\section{Steady wall motion in a balanced synthetic antiferromagnet}

Two identical magnetic layers couple antiferromagnetically through a spacer. Each carries one domain wall, and a spin-orbit torque drives both walls along a track. The coupling adds a torque that lets the locked pair move faster than the highest speed that the Dzyaloshinskii--Moriya interaction (DMI) allows in one layer. The derivation goes from the equation of motion of the magnetization to this speed, its maximum and its stability.

\subsection{Premises and conventions}

The track runs along $x$, and $z$ is the film normal. Layer $i=1,2$ has thickness $t$, saturation magnetization $M_s$, damping $\alpha$ and unit magnetization
\begin{equation}
\mathbf m_i=(\sin\theta_i\cos\varphi_i,\ \sin\theta_i\sin\varphi_i,\ \cos\theta_i).
\end{equation}
All fields $H$ are in A/m, and $\gamma_0=\mu_0 g\mu_B/\hbar>0$. The premises are:
\begin{enumerate}
\item Each layer has exchange stiffness $A$ and effective perpendicular anisotropy $K$, with energy density $A(\partial_x\theta)^2+K\sin^2\theta$ at uniform $\varphi$. No further in-plane anisotropy, pinning or applied field acts.
\item The DMI energy density is $D(m_x\partial_x m_z-m_z\partial_x m_x)$, with the same $D>0$ in both layers.
\item The interlayer energy per area is $J\,\mathbf m_1\cdot\mathbf m_2$ with $J>0$, which favors antiparallel layers.
\item The Slonczewski-like torque acts through the effective field $H_{SL}\,\mathbf m_i\times\hat{\mathbf y}$, with the same $H_{SL}>0$ in both layers.
\item Each wall keeps a rigid profile of width parameter $\Delta=\sqrt{A/K}$, and $\varphi_i$ depends on time alone. The equations of motion are projected onto wall displacement and wall rotation.
\end{enumerate}

The equation of motion is
\begin{equation}
\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}.
\end{equation}
With the spherical unit vectors $\mathbf e_\theta$ and $\mathbf e_\varphi$, its components are
\begin{equation}
\dot\theta=\gamma_0H_\varphi-\alpha\sin\theta\,\dot\varphi,\qquad
\sin\theta\,\dot\varphi=-\gamma_0H_\theta+\alpha\dot\theta .
\label{eq:llg}
\end{equation}
The field of premise 4 has the components
\begin{equation}
H_\theta^{SL}=-H_{SL}\cos\varphi,\qquad H_\varphi^{SL}=H_{SL}\cos\theta\sin\varphi .
\label{eq:sl}
\end{equation}

\subsection{From a continuous wall to two coordinates}

The rigid profile of a wall at position $q_i$ is
\begin{equation}
\theta_i=2\arctan\exp\!\left[Q_i\frac{x-q_i}{\Delta}\right],\qquad Q_1=+1,\quad Q_2=-1.
\end{equation}
Layer 1 is up on the left and down on the right; layer 2 is the reverse. The profile obeys
\begin{equation}
\partial_x\theta_i=\frac{Q_i\sin\theta_i}{\Delta},\qquad
\dot\theta_i=-\frac{Q_i\dot q_i\sin\theta_i}{\Delta}.
\end{equation}
It therefore satisfies $A\,\partial_x^2\theta=K\sin\theta\cos\theta$, so exchange and anisotropy exert no net torque on it. Since $\sin\theta_i=\operatorname{sech}[(x-q_i)/\Delta]$,
\begin{equation}
\int\sin^2\theta_i\,dx=2\Delta,\qquad \int\sin\theta_i\,dx=\pi\Delta,\qquad
\int\sin\theta_i\cos\theta_i\,dx=0 .
\label{eq:ints}
\end{equation}

Let $w(q_1,q_2,\varphi_1,\varphi_2)$ be the DMI and coupling energy of the wall pair per length along $y$, divided by $t$. The conservative fields are the functional derivatives of this energy, divided by $-\mu_0M_s$. Changing $\varphi_i$ or $q_i$ in the profile gives
\begin{equation}
\int\sin\theta_i H_{\varphi,i}\,dx=-\frac{1}{\mu_0M_s}\frac{\partial w}{\partial\varphi_i},\qquad
\int\sin\theta_i H_{\theta,i}\,dx=\frac{Q_i\Delta}{\mu_0M_s}\frac{\partial w}{\partial q_i}.
\end{equation}
The second relation uses $\partial\theta_i/\partial q_i=-Q_i\sin\theta_i/\Delta$.

Now multiply both parts of \eqref{eq:llg} by $\sin\theta_i$, integrate over $x$, and insert \eqref{eq:sl} and \eqref{eq:ints}. After division by $2\Delta$,
\begin{equation}
\frac{Q_i\dot q_i}{\Delta}=\gamma_0P_i+\alpha\dot\varphi_i,\qquad
\dot\varphi_i=\gamma_0R_i-\frac{\alpha Q_i\dot q_i}{\Delta},
\label{eq:cc}
\end{equation}
where
\begin{equation}
P_i=\frac{1}{2\mu_0M_s\Delta}\frac{\partial w}{\partial\varphi_i},\qquad
R_i=\frac{\pi}{2}H_{SL}\cos\varphi_i-\frac{Q_i}{2\mu_0M_s}\frac{\partial w}{\partial q_i}.
\end{equation}
$P_i$ is the torque that moves the wall, and $R_i$ is the drive that rotates its magnetization.

\subsection{The energy of the wall pair}

\paragraph{DMI.} At uniform $\varphi_i$ the density in premise 2 equals $-D\cos\varphi_i\,\partial_x\theta_i$. Across the wall, $\theta_i$ changes by $\pi Q_i$, so each layer contributes $-\pi Q_iD\cos\varphi_i$.

\paragraph{Coupling.} Count the coupling energy from that of antiparallel domains, and let $\delta=(q_1-q_2)/\Delta$ and $u=(x-q_2)/\Delta$. The integrand is
\begin{equation}
1+\mathbf m_1\cdot\mathbf m_2=1-\tanh u\,\tanh(u-\delta)
+\frac{\cos(\varphi_1-\varphi_2)}{\cosh u\,\cosh(u-\delta)} .
\end{equation}
The addition theorems give
\begin{equation}
\tanh u-\tanh(u-\delta)=\tanh\delta\,[1-\tanh u\tanh(u-\delta)]
=\frac{\sinh\delta}{\cosh u\cosh(u-\delta)} .
\end{equation}
The left side integrates to $2\delta$. Both integrals follow, and the total energy is
\begin{equation}
w=-\pi D\cos\varphi_1+\pi D\cos\varphi_2
+\frac{2J\Delta}{t}\left[\delta\coth\delta+\frac{\delta\cos(\varphi_1-\varphi_2)}{\sinh\delta}\right].
\label{eq:w}
\end{equation}
Since $\cos(\varphi_1-\varphi_2)\ge-1$, the bracket is at least $\delta\tanh(\delta/2)\ge0$. All terms are therefore smallest together at $\delta=0$, $\varphi_1=0$, $\varphi_2=\pi$. At rest the walls lie one above the other, with antiparallel in-plane moments along the track.

\subsection{Locked steady motion}

Locked walls have $q_1=q_2$. The coupling energy is even in $\delta$, so $\partial w/\partial q_i=0$ there. Define
\begin{equation}
H_D=\frac{D}{\mu_0M_s\Delta},\qquad H_J=\frac{J}{\mu_0M_st}.
\end{equation}
Steady motion has $\dot\varphi_i=0$ and $\dot q_i=v$. The second part of \eqref{eq:cc} becomes
\begin{equation}
\alpha Q_iv=\frac{\pi}{2}\gamma_0\Delta H_{SL}\cos\varphi_i ,
\end{equation}
so $\cos\varphi_2=-\cos\varphi_1$. The first part, with \eqref{eq:w} at $\delta=0$, gives for both layers
\begin{equation}
v=\gamma_0\Delta\left[\frac{\pi}{2}H_D\sin\varphi_i-H_J\sin(\varphi_1-\varphi_2)\right],
\qquad i=1,2 .
\end{equation}
Hence $\sin\varphi_2=\sin\varphi_1$. Together the two conditions fix $\varphi_2=\pi-\varphi_1$. With $\varphi_1=\chi$, the coupling term contains $\sin(2\chi-\pi)=-\sin2\chi$, and
\begin{equation}
\boxed{\,v=\frac{\pi}{2}\,\frac{\gamma_0\Delta H_{SL}\cos\chi}{\alpha}
=\gamma_0\Delta\left[\frac{\pi}{2}H_D\sin\chi+H_J\sin2\chi\right]\,}
\label{eq:main}
\end{equation}

The term in $H_J$ is the exchange-coupling torque. The drive turns the in-plane moments of the two walls in opposite senses, each by $\chi$, both toward $+y$. This takes them away from antiparallel alignment by $2\chi$, and the coupling responds with a torque proportional to $\sin2\chi$. Because $Q_1$ and $Q_2$ are opposite, the opposite torques on the two layers push both walls in the same direction.

For $0<\chi<\pi/2$, division of \eqref{eq:main} by $\gamma_0\Delta\cos\chi$ gives the angle at a given drive:
\begin{equation}
\frac{\pi}{2}\frac{H_{SL}}{\alpha}=\frac{\pi}{2}H_D\tan\chi+2H_J\sin\chi .
\label{eq:drive}
\end{equation}
The right side rises from zero without bound. Each drive therefore has one angle in this interval.

\subsection{The single-layer ceiling and how it is exceeded}

A single layer has $H_J=0$. Equation \eqref{eq:drive} then gives $\tan\chi=H_{SL}/(\alpha H_D)$, and
\begin{equation}
v_1=\frac{v_D}{\sqrt{1+(\alpha H_D/H_{SL})^2}},\qquad
v_D=\frac{\pi}{2}\gamma_0\Delta H_D=\frac{\pi\gamma_0D}{2\mu_0M_s}.
\label{eq:single}
\end{equation}
This speed stays below the ceiling $v_D$ at every finite drive.

At the same drive, a positive $H_J$ lowers the angle that solves \eqref{eq:drive}. The first form of $v$ in \eqref{eq:main} contains $\cos\chi$, so the coupled pair is faster than the single layer at every drive.

To find when the pair exceeds $v_D$, set $\psi=\pi/2-\chi$. The condition $v>v_D$ reads $2H_J\sin\psi\cos\psi>(\pi/2)H_D(1-\cos\psi)$. Division by $\sin\psi$ gives
\begin{equation}
2H_J\cos\psi>\frac{\pi}{2}H_D\tan\frac{\psi}{2}.
\label{eq:cross}
\end{equation}
As $\psi$ goes from $0$ to $\pi/2$, the left side falls from $2H_J$ to zero and the right side rises from zero. They cross once, at $\psi_c$. The condition holds for $0<\psi<\psi_c$, which means for every finite drive above the one that belongs to $\chi_c=\pi/2-\psi_c$. Any $J>0$ thus suffices to exceed the ceiling.

The gain does not grow without limit. As $H_{SL}\to\infty$, the angle tends to $\pi/2$, $\sin2\chi$ tends to zero, and $v$ returns to $v_D$ from above. Between these limits lies a maximum. Setting $dv/d\chi=0$ and writing $c=\cos\chi$ gives
\begin{equation}
4H_Jc^2+\frac{\pi}{2}H_Dc-2H_J=0,\qquad
c_*=\frac{-\frac{\pi}{2}H_D+\sqrt{\frac{\pi^2}{4}H_D^2+32H_J^2}}{8H_J}.
\label{eq:cstar}
\end{equation}
The other root is negative. The slope $dv/d\chi$ is positive at $\chi=0$ and negative at $\chi=\pi/2$, so $c_*$ marks the maximum:
\begin{equation}
v_{\max}=\gamma_0\Delta\sqrt{1-c_*^2}\left[\frac{\pi}{2}H_D+2H_Jc_*\right].
\end{equation}

\subsection{The motion is reached from rest and is stable}

Solving \eqref{eq:cc} for the rates gives
\begin{equation}
\dot\varphi_i=\gamma_0\frac{R_i-\alpha P_i}{1+\alpha^2},\qquad
\frac{Q_i\dot q_i}{\Delta}=\gamma_0\frac{P_i+\alpha R_i}{1+\alpha^2}.
\label{eq:rates}
\end{equation}
These equations keep their form when the layers are exchanged and each $\varphi$ is replaced by $\pi-\varphi$. Motion that starts from rest with $q_1=q_2$ and $\varphi_2=\pi-\varphi_1$ therefore preserves both relations. With $\varphi_1=\chi(\tau)$ at time $\tau$,
\begin{equation}
\frac{d\chi}{d\tau}=\frac{\alpha\gamma_0\cos\chi}{1+\alpha^2}
\left[\frac{\pi}{2}\frac{H_{SL}}{\alpha}-\frac{\pi}{2}H_D\tan\chi-2H_J\sin\chi\right].
\end{equation}
The bracket falls with $\chi$ and vanishes at the solution of \eqref{eq:drive}. After a constant drive is switched on, $\chi$ rises from zero to that solution, and small symmetric deviations from it decay.

The other small deviations have $\varphi_1=\chi+a$, $\varphi_2=\pi-\chi+a$, $q_1=v\tau+\Delta s$ and $q_2=v\tau-\Delta s$. By the exchange symmetry they do not mix with the symmetric ones to first order. For small $\delta$ the bracket in \eqref{eq:w} is
\begin{equation}
1+C+\frac{(2-C)\delta^2}{6}+O(\delta^4),\qquad C=\cos(\varphi_1-\varphi_2)=-\cos2\chi .
\end{equation}
With $\delta=2s$, the first-order changes are $\delta P_1=pa$ and $\delta R_1=-ea-\kappa s$, where
\begin{equation}
p=\frac{\pi}{2}H_D\cos\chi,\qquad e=\frac{\pi}{2}H_{SL}\sin\chi,\qquad
\kappa=\frac{2}{3}H_J(2+\cos2\chi).
\end{equation}
All three are positive for $0<\chi<\pi/2$. Equation \eqref{eq:rates} becomes
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}a\\ s\end{pmatrix}
=\frac{\gamma_0}{1+\alpha^2}
\begin{pmatrix}-(e+\alpha p)&-\kappa\\ p-\alpha e&-\alpha\kappa\end{pmatrix}
\begin{pmatrix}a\\ s\end{pmatrix}.
\end{equation}
The matrix without its prefactor has trace $-(e+\alpha p+\alpha\kappa)<0$ and determinant $(1+\alpha^2)\kappa p>0$. Both eigenvalues have negative real parts, so these deviations decay too. Within the two-coordinate model, the locked motion is stable at every finite drive, including the drives at which $v>v_D$.

\subsection{Numerical illustration}

Consider a model of two weakly coupled cobalt layers with a thick ruthenium spacer. The spacer enters through $J$, and weak coupling here means $H_J<H_D$. All material parameters are assumed, so the results belong to the model:
\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value\\ \hline
Saturation magnetization $M_s$ & 10⁶ A/m\\
Thickness $t$ of each layer & 1 nm\\
Wall width parameter $\Delta$ & 5 nm\\
DMI constant $D$ & 0.5 mJ/m$^2$\\
Coupling $J$ & 0.05 mJ/m$^2$\\
Damping $\alpha$ & 0.1\\
$g$ factor & 2
\end{tabular}
\end{center}
The drive is set to $\mu_0H_{SL}=$ 20 mT.

\paragraph{Fields.} The definitions give $\mu_0H_D=$ 100 mT and $\mu_0H_J=$ 50 mT.

\paragraph{Single layer.} Equation \eqref{eq:single} gives the ceiling $v_D=$ 138 m/s. At the chosen drive the single layer moves at 124 m/s.

\paragraph{Coupled pair.} Equation \eqref{eq:drive} gives $\chi=$ 55.8 degrees, and \eqref{eq:main} gives $v=$ 155 m/s. Of this speed, the DMI term supplies 114 m/s and the exchange-coupling torque 40.9 m/s.

\paragraph{Drive window.} The pair exceeds the ceiling when $\mu_0H_{SL}$ is above 13.7 mT. Its maximum speed is 159 m/s, at $\mu_0H_{SL}=$ 27.6 mT, which is 15.0 percent above $v_D$. The chosen drive lies between these two fields: the pair already exceeds the ceiling, and a stronger drive up to the maximum still raises its speed.

The coupled pair rises above the ceiling $v_D$, passes through a maximum and then falls back toward $v_D$, while the single layer approaches the ceiling from below. The curves give the steady speed against the drive $\mu_0H_{SL}$, with $J=$ 0.05 mJ/m$^2$ for the pair, $D=$ 0.5 mJ/m$^2$, $\alpha=$ 0.1 and the other parameters as in the table.

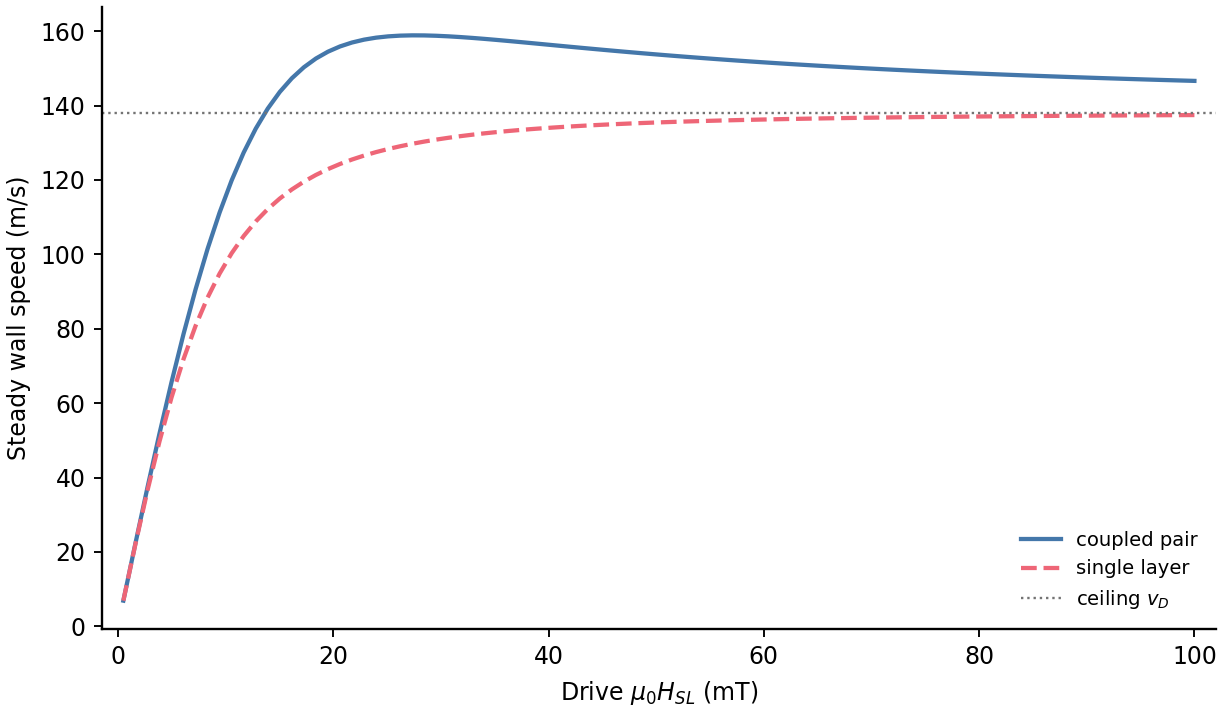

